\section*{Alignment of the photoion after $np$ ionisation of a closed shell}

\subsection*{Question}

A photon removes one $np$ electron from an atom whose subshells are all filled. The ion is left with a hole of angular momentum $j=3/2$, and the photoelectron is not observed.

(a) Find the sublevel populations of the ion for linearly polarised light.
(b) Find the alignment $A_{20}$ about the polarisation vector, and its bounds.
(c) Find the alignment about the beam for unpolarised light.
(d) Show that a $J=1/2$ ion cannot be aligned, and that orientation of the ion requires a circular component of the light.
(e) Evaluate the results for a model of Ba $5p_{3/2}$ ionisation near threshold.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The light acts in the electric-dipole approximation and to first order.
\item The initial state is a single determinant of filled subshells, so its total angular momentum is zero. The other electrons keep their orbitals, and the continuum orbitals are orthogonal to all occupied ones.
\item The radial functions do not depend on the spin-orbit coupling. The $j=3/2$ level of the ion is resolved from the $j=1/2$ level.
\item The ion is described immediately after ionisation, and the nuclear spin is taken as zero.
\item The photoelectron's direction and spin are summed over.
\end{enumerate}

Angular momenta are in units of $\hbar$, and spherical harmonics carry the Condon--Shortley phase. The radial integrals are
\begin{equation}
R_s=\int_0^\infty P_{np}(r)\,r\,P_{\varepsilon s}(r)\,dr,\qquad
R_d=\int_0^\infty P_{np}(r)\,r\,P_{\varepsilon d}(r)\,dr ,
\end{equation}
where $P$ is $r$ times the radial wave function and both continuum functions are real and normalised per unit energy. At least one of the integrals is nonzero.

The dipole component is $r\,C_{1q}$, with
\begin{equation}
C_{10}=\cos\theta,\qquad C_{1,\pm1}=\mp\frac{1}{\sqrt2}\,\sin\theta\,e^{\pm i\phi}.
\end{equation}
Linear light has $q=0$ when $z$ lies along its polarisation vector. Circular light has $q=\pm1$ when $z$ lies along the beam, and $q=+1$ adds one unit of angular momentum along $z$.

For an ion with $J=3/2$ the alignment about a unit vector $\mathbf k$ is defined as
\begin{equation}
A_{20}(\mathbf k)=\frac13\left\langle 3J_k^2-J(J+1)\right\rangle .
\end{equation}
The bracket equals $3$ for $M=\pm3/2$ and $-3$ for $M=\pm1/2$. If $p_M$ are the normalised populations along $\mathbf k$, then
\begin{equation}
A_{20}=\frac{p_{3/2}+p_{-3/2}-p_{1/2}-p_{-1/2}}{p_{3/2}+p_{-3/2}+p_{1/2}+p_{-1/2}} .
\end{equation}
This is the ratio $\rho_{20}/\rho_{00}$ of the state multipoles.

\subsection*{(a) Sublevel populations for linear light}

\textbf{Step 1: reduction to one electron.} The dipole operator is a sum of one-electron operators. With the frozen, orthogonal orbitals of premise 2, the amplitude for emptying the orbital $|j\,m_j\rangle$ and filling a continuum orbital is, up to a sign, the one-electron dipole matrix element between these two orbitals. The filled shell has total projection zero, so emptying $m_j$ leaves an ion with
\begin{equation}
M=-m_j .
\end{equation}

\textbf{Step 2: the ion has no coherences.} Expand the photoelectron in states with orbital quantum numbers $l,\mu$ and spin projection $\sigma$. The dipole operator leaves the spin alone and changes the orbital projection by $q$. The emptied orbital therefore had
\begin{equation}
m_j=\mu-q+\sigma .
\end{equation}
Each photoelectron state thus belongs to one value of $m_j$. Summing over the unobserved photoelectron states leaves an ion density matrix that is diagonal in $M$. For the same reason the $s$ and $d$ waves add as intensities, and their phases drop out.

\textbf{Step 3: orbital weights.} Let $w_m$ be the ionisation weight of an electron with orbital projection $m$, apart from a factor common to all $m$. The products of harmonics needed are
\begin{equation}
\cos\theta\,Y_{10}=\sqrt{\tfrac13}\,Y_{00}+\sqrt{\tfrac4{15}}\,Y_{20},\qquad
\cos\theta\,Y_{1,\pm1}=\sqrt{\tfrac15}\,Y_{2,\pm1}.
\end{equation}
Squaring each coefficient and multiplying by the square of its radial integral gives
\begin{equation}
w_0=\frac{R_s^2}{3}+\frac{4R_d^2}{15},\qquad w_{\pm1}=\frac{R_d^2}{5}.
\end{equation}
The $s$ wave appears in $w_0$ alone, because it has $\mu=0$ and linear light conserves $m$.

\textbf{Step 4: spin-orbit coupled holes.} The stretched state is $|\tfrac32,\tfrac32\rangle=|1,\uparrow\rangle$, where the first label on the right is $m$. Applying $J_-=L_-+S_-$ to both sides gives
\begin{equation}
\sqrt3\,|\tfrac32,\tfrac12\rangle=\sqrt2\,|0,\uparrow\rangle+|1,\downarrow\rangle .
\end{equation}
Photoelectrons of opposite spin are orthogonal, so the two terms contribute as intensities. The weights $H(m_j)$ for emptying the orbitals are
\begin{equation}
H(\tfrac32)=w_1=\frac{R_d^2}{5},
\end{equation}
\begin{equation}
H(\tfrac12)=\frac23w_0+\frac13w_1
=\frac{2R_s^2}{9}+\frac{8R_d^2}{45}+\frac{3R_d^2}{45}
=\frac{2R_s^2}{9}+\frac{11R_d^2}{45}.
\end{equation}
Because $w_1=w_{-1}$, reversing all projections gives $H(-m_j)=H(m_j)$. The ion populations $p_M$ are therefore proportional to $H(|M|)$.

\subsection*{(b) Alignment and its bounds}

The difference and the sum of the two weights are
\begin{equation}
H(\tfrac32)-H(\tfrac12)=-\frac{2R_s^2}{9}-\frac{2R_d^2}{45}
=-\frac29\left(R_s^2+\frac{R_d^2}{5}\right),
\end{equation}
\begin{equation}
H(\tfrac32)+H(\tfrac12)=\frac{2R_s^2}{9}+\frac{20R_d^2}{45}
=\frac29\left(R_s^2+2R_d^2\right).
\end{equation}
Their ratio is the alignment about the polarisation vector:
\begin{equation}
\boxed{A_{20}^{\rm lin}=-\frac{R_s^2+R_d^2/5}{R_s^2+2R_d^2}}
\end{equation}

For the bounds, define the $s$-wave fraction of the cross section,
\begin{equation}
f=\frac{R_s^2}{R_s^2+2R_d^2},\qquad 0\le f\le1 .
\end{equation}
The sum of weights above shows that $f$ is indeed the $s$ share of the $j=3/2$ cross section. Since $R_d^2/(R_s^2+2R_d^2)=(1-f)/2$,
\begin{equation}
A_{20}^{\rm lin}=-f-\frac{1-f}{10}=-\frac{1+9f}{10}.
\end{equation}
This is linear in $f$, hence
\begin{equation}
-1\le A_{20}^{\rm lin}\le-\frac1{10}.
\end{equation}
The lower bound belongs to a pure $s$ wave ($R_d=0$) and the upper bound to a pure $d$ wave ($R_s=0$). The alignment is negative in every case, so the $M=\pm1/2$ sublevels are the more populated ones.

\subsection*{(c) Unpolarised light}

Let $\mathbf e$ be the polarisation vector of linear light and $\mathbf k$ the beam direction, which is perpendicular to $\mathbf e$. The density matrix is diagonal along $\mathbf e$, so $\langle J^2\rangle-\langle J_e^2\rangle$ is shared equally between any two perpendicular directions normal to $\mathbf e$:
\begin{equation}
\langle J_k^2\rangle=\frac12\left[J(J+1)-\langle J_e^2\rangle\right].
\end{equation}
Substitution gives
\begin{equation}
\left\langle3J_k^2-J(J+1)\right\rangle
=\frac32J(J+1)-\frac32\langle J_e^2\rangle-J(J+1)
=-\frac12\left\langle3J_e^2-J(J+1)\right\rangle .
\end{equation}
Unpolarised light is an equal incoherent mixture of two perpendicular linear polarisations, both normal to the beam. Each contributes the same value about $\mathbf k$ with the same total cross section, so
\begin{equation}
\boxed{A_{20}^{\rm unp}=-\frac12A_{20}^{\rm lin}
=\frac12\,\frac{R_s^2+R_d^2/5}{R_s^2+2R_d^2}}
\end{equation}
about the beam. It lies between $1/20$ and $1/2$.

\subsection*{(d) The $J=1/2$ ion, and orientation}

\textbf{No alignment for $J=1/2$.} Along any direction $\mathbf k$ the eigenvalues of $J_k$ are $\pm1/2$, so $J_k^2=1/4$ as an operator. Then
\begin{equation}
3J_k^2-J(J+1)=\frac34-\frac34=0
\end{equation}
in every state of the ion and for every polarisation of the light.

\textbf{No orientation without a circular component.} Orientation means $\langle\mathbf J\rangle\ne0$. For linear light the density matrix is diagonal along $\mathbf e$, which removes the two transverse components of $\langle\mathbf J\rangle$. Reversing all projections leaves the weights unchanged, so $p_M=p_{-M}$ and the component along $\mathbf e$ vanishes too. This holds for $J=3/2$ and $J=1/2$ alike.

Light without a circular component has a real symmetric polarisation density matrix in Cartesian axes normal to the beam. Its eigenvectors can be chosen real, so the light is an incoherent mixture of two linear polarisations. Each gives $\langle\mathbf J\rangle=0$, and so does the mixture.

\textbf{Circular light can orient the ion.} For $q=+1$ the products of harmonics are
\begin{equation}
C_{11}Y_{11}=\sqrt{\tfrac25}\,Y_{22},\qquad
C_{11}Y_{10}=\sqrt{\tfrac15}\,Y_{21},\qquad
C_{11}Y_{1,-1}=-\sqrt{\tfrac13}\,Y_{00}+\sqrt{\tfrac1{15}}\,Y_{20}.
\end{equation}
The orbital weights, now called $u_m$, are
\begin{equation}
u_1=\frac{2R_d^2}{5},\qquad u_0=\frac{R_d^2}{5},\qquad
u_{-1}=\frac{R_s^2}{3}+\frac{R_d^2}{15}.
\end{equation}
The coupled states of Step 4 and their mirror images give
\begin{equation}
H(\pm\tfrac32)=u_{\pm1},\qquad H(\pm\tfrac12)=\frac23u_0+\frac13u_{\pm1}.
\end{equation}
With $M=-m_j$ the mean projection along the beam is
\begin{equation}
\langle M\rangle=-\frac{\left(\frac32+\frac16\right)(u_1-u_{-1})}{\frac43(u_1+u_0+u_{-1})}
=\frac54\,\frac{R_s^2-R_d^2}{R_s^2+2R_d^2},
\end{equation}
where $u_1-u_{-1}=(R_d^2-R_s^2)/3$ and $u_1+u_0+u_{-1}=(R_s^2+2R_d^2)/3$ were used. Reversing the helicity exchanges $u_1$ and $u_{-1}$ and changes the sign of $\langle M\rangle$. A circular component is thus necessary for orientation, and fully circular light orients the $J=3/2$ ion unless $R_s^2=R_d^2$.

\subsection*{(e) Numerical illustration: Ba $5p_{3/2}$ near threshold}

The barium atom is modelled with filled $5p$ and $6s$ subshells under the premises above. At one photon energy just above the $5p_{3/2}$ threshold the ratio of radial integrals is assumed to be $|R_d/R_s|=1.5$. The numbers below belong to this model.

The $s$-wave fraction and the alignment for linear light are
\begin{equation}
f=\frac{1}{1+2(R_d/R_s)^2}=0.182,\qquad
A_{20}^{\rm lin}=-\frac{1+9f}{10}=-0.264.
\end{equation}
Normalisation of the four populations, together with the definition of $A_{20}$, gives along the polarisation vector
\begin{equation}
p_{\pm3/2}=\frac{1+A_{20}^{\rm lin}}4=0.184,\qquad
p_{\pm1/2}=\frac{1-A_{20}^{\rm lin}}4=0.316
\end{equation}
for each sublevel. Unpolarised light of the same photon energy gives, about the beam,
\begin{equation}
A_{20}^{\rm unp}=-\frac12A_{20}^{\rm lin}=0.132.
\end{equation}
Circular light with $q=+1$ gives $\langle M\rangle=-0.284$ along the beam. The negative sign means that the model ion is oriented against the angular momentum of the photon, as follows from $R_d^2>R_s^2$.

The plot below shows $A_{20}^{\rm lin}$ about the polarisation vector, and $A_{20}^{\rm unp}$ and the $q=+1$ value of $\langle M\rangle$ about the beam, as functions of $|R_d/R_s|$, with the assumed ratio 1.5 marked. Both alignments keep their sign and shrink in magnitude as the $d$ wave gains weight, whereas $\langle M\rangle$ changes sign at $|R_d|=|R_s|$.

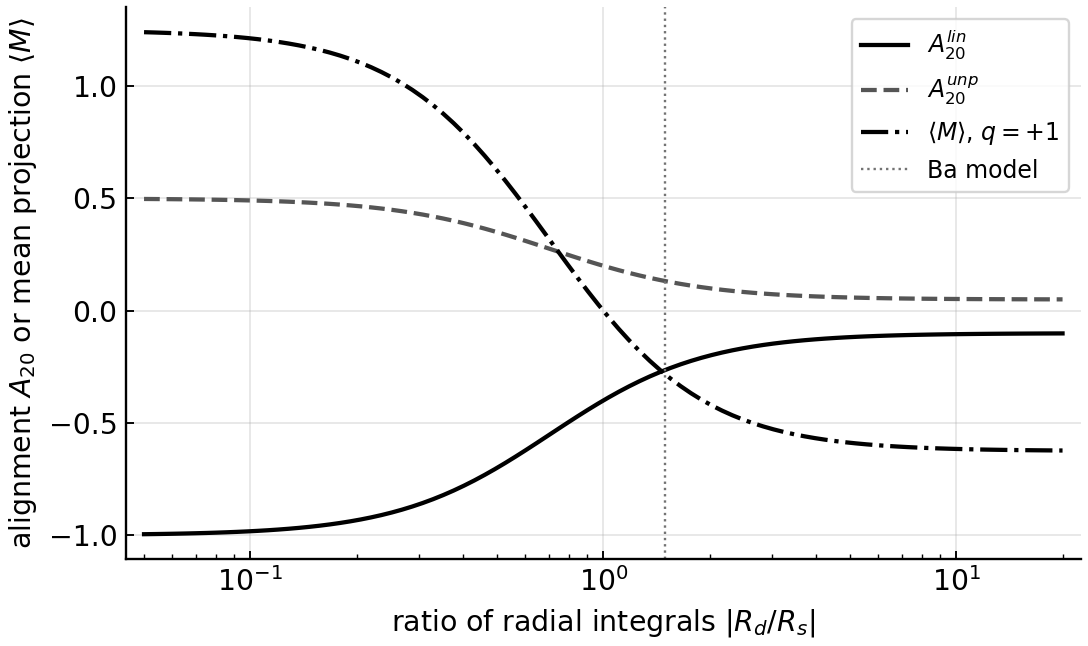

